# How far a read lifts the low node of an SRAM cell

A six-transistor SRAM cell has two storage nodes, each with a pull-up, a pull-down and an access transistor. Call the node that stores the low level Q and the other one P. In this model of a read, the word line and both bit lines are held at the supply voltage $V_{DD}$. Two transistors then act on Q:

- the **access transistor** joins the bit line to Q, and its gate is the word line, at $V_{DD}$;
- the **pull-down transistor** joins Q to ground, and its gate is node P.

Take P to be at $V_{DD}$ for now; step 5 proves that it stays there. The unknown is the voltage $V$ of Q, measured from ground.

## 1. The smallest model: three identical transistors

Let the strength of a transistor be $k=\mu C_{ox}W/L$, with mobility $\mu$, oxide capacitance per area $C_{ox}$, width $W$ and length $L$. The strength ratio is

$$b=\frac{k_{\text{pull-down}}}{k_{\text{access}}}.$$

The model cell is planar, with channel length 180 nm, supply 1.8 V and $b=2$. Build it from identical n-channel units: one unit as access transistor, two units in parallel as pull-down. All three have the same threshold $V_T$, for which the model assumes 0.45 V.

The premises are those of the square law: constant mobility, no conduction below threshold, no channel-length modulation, and no body effect, so that $V_T$ does not depend on the source voltage.

**Predict:** all three gates are at $V_{DD}$. What do the three channels have in common?

At a point where the channel potential is $\varphi$, the mobile charge per area has magnitude $C_{ox}(U-\varphi)$, with

$$U=V_{DD}-V_T .$$

This is the same function of $\varphi$ in every unit. Integrating the drift current along the channel from source voltage $V_S$ to drain voltage $V_D$ gives

$$I=k\int_{V_S}^{\min(V_D,\,U)}(U-\varphi)\,d\varphi ,\qquad V_S\le U .$$

The upper limit stops at $U$, where the mobile charge vanishes; a drain above $U$ means saturation.

## 2. Two areas under one line

**Predict:** which of the two transistors is saturated?

The drain of the access transistor is at $V_{DD}$, which lies above $U$ because $V_T>0$. It is saturated. The drain of the pull-down is Q. For $V<U$ the pull-down is therefore in its triode region. The currents are

$$I_{\text{access}}=k\int_V^U(U-\varphi)\,d\varphi=\frac{k}{2}(U-V)^2,$$

$$I_{\text{pull-down}}=2k\int_0^V(U-\varphi)\,d\varphi=\frac{2k}{2}\left[U^2-(U-V)^2\right].$$

The case $V\ge U$ needs no separate solution: the access transistor would carry no current while the pull-down still conducts, so the currents could not balance.

The two integrals cut one triangle of area $U^2/2$ at $\varphi=V$. The access transistor gets the part to the right of the cut, the pull-down the part to the left.

## 3. Solve the three-transistor model

**Predict:** the left part counts twice. What share of the triangle lies to the right of the cut when the currents balance?

If the right part has share $s$, balance requires $s=2(1-s)$, so $s=2/3$. Since $s=(U-V)^2/U^2$ and $V<U$, the positive root applies:

$$U-V=U\sqrt{\tfrac23},\qquad V=U\left(1-\sqrt{\tfrac23}\right).$$

With the values above, $U$ is 1.35 V and the low node settles at

$V=$ **0.248 V**.

Check the balance in units of $V^2$, with $k$ divided out. The right area is 0.608 V². The left area is 0.304 V², and twice this equals the right area.

## 4. Compare with the general statement

**Predict:** what changes if the pull-down is $b$ times as strong as the access transistor, with $b$ any positive number?

The factor 2 in the balance becomes $b$:

$$(U-V)^2=b\left[U^2-(U-V)^2\right].$$

Collecting the squares gives $(1+b)(U-V)^2=bU^2$, and hence

$$\boxed{V_{\text{read}}=(V_{DD}-V_T)\left[1-\sqrt{\frac{b}{1+b}}\right]}$$

Setting $b=2$ returns the result of the three-transistor model exactly. Other whole numbers of pull-down units give further cases at the same supply and assumed threshold:

| Pull-down units $b$ | Right share $b/(1+b)$ | $V_{\text{read}}$ (V) | $V_T-V_{\text{read}}$ (V) |
|---|---|---|---|
| 1 | 1/2 | 0.395 | 0.0546 |
| 2 | 2/3 | 0.248 | 0.202 |
| 3 | 3/4 | 0.181 | 0.269 |

The share equals $1-1/(1+b)$, which grows with $b$. A stronger pull-down therefore lowers the disturbed level.

## 5. Put the other transistors back

**Predict:** with P at $V_{DD}$ and Q at $V_{\text{read}}$, how much current do the other four transistors carry?

None, provided that $V_{\text{read}}\le V_T$:

- The pull-up at Q has both gate and source at $V_{DD}$, so it is off.
- The pull-up at P has source and drain at $V_{DD}$, so its current is zero.
- The access transistor at P also has both ends at $V_{DD}$, so its current is zero.
- The pull-down at P, assumed to have the same threshold $V_T$, has its gate at $V_{\text{read}}\le V_T$, so it is off.

The voltages of the small model thus satisfy the current balance at both nodes of the full cell.

The read also approaches this state. Let it start with Q at 0 and P at $V_{DD}$, and let each node have a constant capacitance to fixed potentials, $C$ for node Q. Then

$$C\frac{dV}{dt}=\frac{k_{\text{access}}}{2}\left[(1+b)(U-V)^2-bU^2\right].$$

The right side is positive for $V<V_{\text{read}}$ and zero at $V_{\text{read}}$. Node Q rises towards $V_{\text{read}}$ without crossing it. Its voltage stays below $V_T$ on the way, so no current moves P from $V_{DD}$. This proves the assumption made at the start.

## 6. Turn the formula round

**Predict:** which ratio puts the low node at a chosen voltage $V$ between 0 and $U$?

Solve the balance for $b$ instead of $V$:

$$b=\frac{(U-V)^2}{U^2-(U-V)^2}=\frac{(U-V)^2}{V(2U-V)} .$$

**Find the smallest permitted ratio.** For $V_{DD}>2V_T$, put $V=V_T$:

$$b_{\min}=\frac{(V_{DD}-2V_T)^2}{V_T(2V_{DD}-3V_T)} .$$

Since $V_{\text{read}}$ falls as $b$ grows, the condition $V_{\text{read}}\le V_T$ means $b\ge b_{\min}$. The model cell has $b_{\min}=$ 0.800, so its ratio of 2 meets the condition. For $V_{DD}\le 2V_T$, every positive $b$ meets it, because $V_{\text{read}}<U\le V_T$.

The low node voltage falls steeply at small $b$ and ever more slowly as the pull-down gets stronger. The curve shows $V_{\text{read}}$ against the strength ratio $b$, with the supply held at 1.8 V and the assumed threshold at 0.45 V. It crosses the level $V_T$ at $b_{\min}$, and the permitted ratios lie from this crossing to the right.

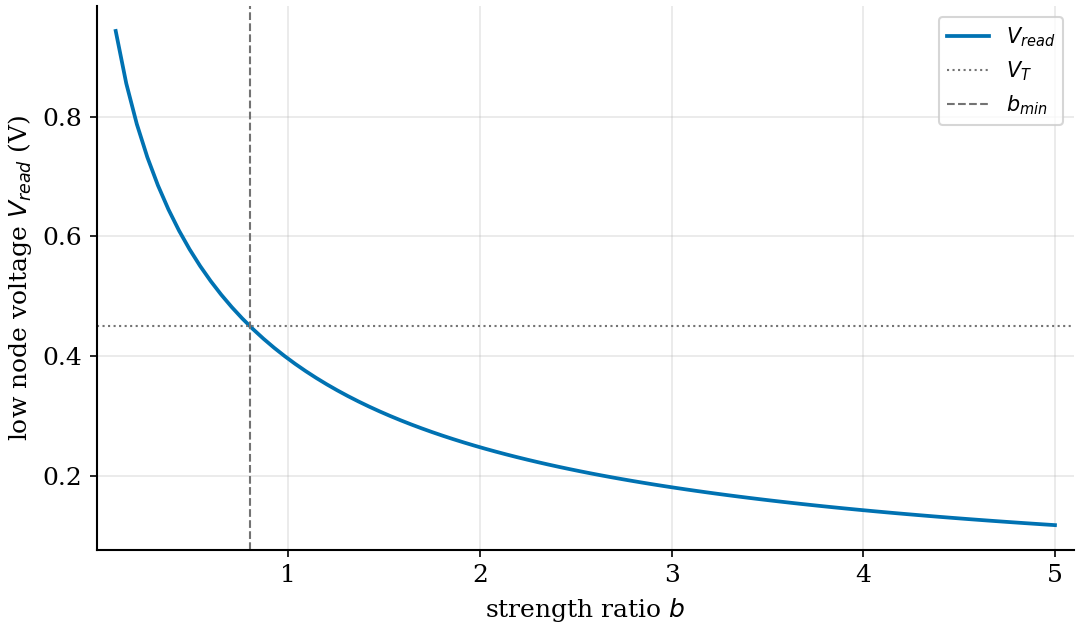

**Try one yourself.** Keep the supply and the assumed threshold, and ask for a low node at 0.2 V. Which ratio is needed?

*Answer:* $b=$ 2.65. Two pull-down units are too few, and three give a lower node voltage than requested. A single pull-down of the same length as the access transistor needs 2.65 times its width.